## Does more light always damp a piezoelectric photoconductor more?

I am modelling a photoconductive cadmium sulfide resonator, without a bias field, at 50 MHz. My assumed parameters are coupling $K^2=$ 0.03, sound speed $v=$ 4000 m/s, relative permittivity 10, carrier diffusivity $D_n=$ 8 cm²/s and conductivity $\sigma=$ 0.01 S/m under the present lamp. What happens to the acoustoelectric loss $1/Q$ if I change one thing at a time:

1. light that doubles $\sigma$;
2. light that raises $\sigma$ tenfold;
3. a mode at twice the frequency;
4. twice the diffusivity at the same $\sigma$?

## Answer

**No: in your model, doubling $\sigma$ raises the loss, but a tenfold increase lowers it.**

### The loss formula

Take a longitudinal plane wave $e^{i(\omega t-kx)}$, uniform illumination and mobile space charge without trapping. With strain $S$, stress $T$, stiffness $c$ at constant field, piezoelectric constant $p$ and permittivity $\varepsilon$ at constant strain,

$$T=cS-pE,\qquad D=pS+\varepsilon E .$$

Gauss's law and charge conservation make the wave's total current zero:

$$\sigma E-D_n\,\partial_x^2D+\partial_tD=0 .$$

Define $K^2=p^2/(c\varepsilon)$, $a=\sigma/(\varepsilon\omega)$ and $b=D_nk^2/\omega$. Eliminating $E$ and $D$ gives

$$\frac{T}{S}=c\left[1+K^2\,\frac{b+i}{a+b+i}\right].$$

The loss per cycle divided by $2\pi$ times the peak elastic energy is $1/Q=\mathrm{Im}(T/S)/c$ to first order in $K^2$. To this order $k=\omega/v$, so $b=\omega D_n/v^2$ and

$$\frac1Q=\frac{K^2a}{1+(a+b)^2}=\frac{K^2}{G},\qquad G=a+\frac{1+b^2}{a}+2b .$$

### Prediction by reasoning

Your starting point is $a=$ 0.360, $b=$ 0.0157. A larger $G$ means less loss. All parameters not named in a change stay fixed.

- **More light.** Multiplying $\sigma$ by $m$ turns $a$ into $ma$. The first term of $G$ grows and the second shrinks. The loss peaks at $ma=\sqrt{1+b^2}$, or $m=$ 2.78, and returns to its starting value at $m=(1+b^2)/a^2=$ 7.74. Doubling therefore raises the loss, but by less than a factor of 2, because just one term of $G$ halves. Tenfold lies beyond the return point, so the loss falls.
- **Twice the frequency.** Now $a\to a/2$ and $b\to2b$. The new $G$ minus twice the old one is $6b^2/a-3a/2$, which is negative because $b<a/2$. The loss thus stays above half its old value. It does fall, since $G$ changes by $-a/2+(1+7b^2)/a+2b$, which is positive for $a<1$.
- **Twice the diffusivity.** With $b\to2b$, $G$ grows by $2b+3b^2/a$, so the loss falls. The growth is small beside $G$ here, and the loss drops by less than 2 percent.

### Check by calculation

| Change | $1/Q$ | Ratio to start |
|---|---|---|
| None | 0.00945 | 1 |
| $\sigma$ doubled | 0.0140 | 1.48 |
| $\sigma$ tenfold | 0.00768 | 0.813 |
| Frequency doubled | 0.00516 | 0.546 |
| Diffusivity doubled | 0.00936 | 0.990 |

All four signs agree with the prediction. The reversal with light follows from the field, whose amplitude is proportional to $1/|a+b+i|$ at fixed strain, frequency and diffusivity. At small $a$, added carriers raise the dissipation in a nearly unchanged field; at large $a$, they screen that field.

Acoustoelectric loss $1/Q$ is plotted against the factor $m$ by which light multiplies your starting $\sigma$ of 0.01 S/m, with the frequency held at 50 MHz, the diffusivity at 8 cm²/s and the other model parameters unchanged. The curve peaks at $m=$ 2.78 and recrosses the starting loss at $m=$ 7.74, so the doubled point lies above that level and the tenfold point below it.

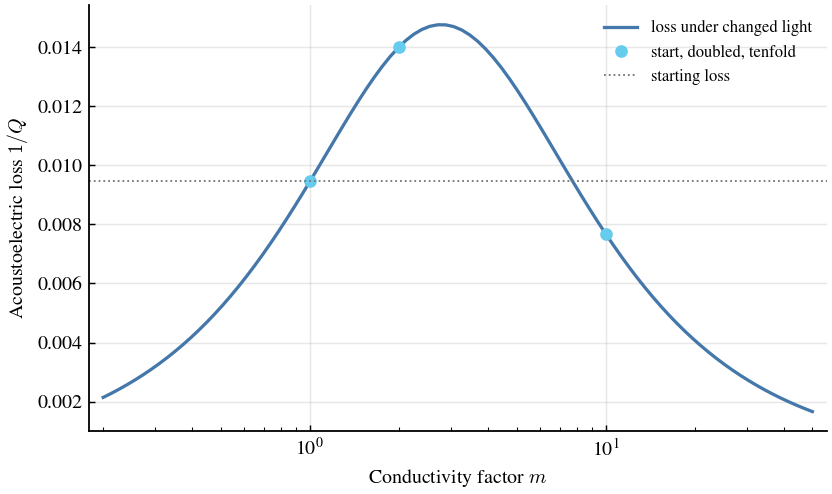

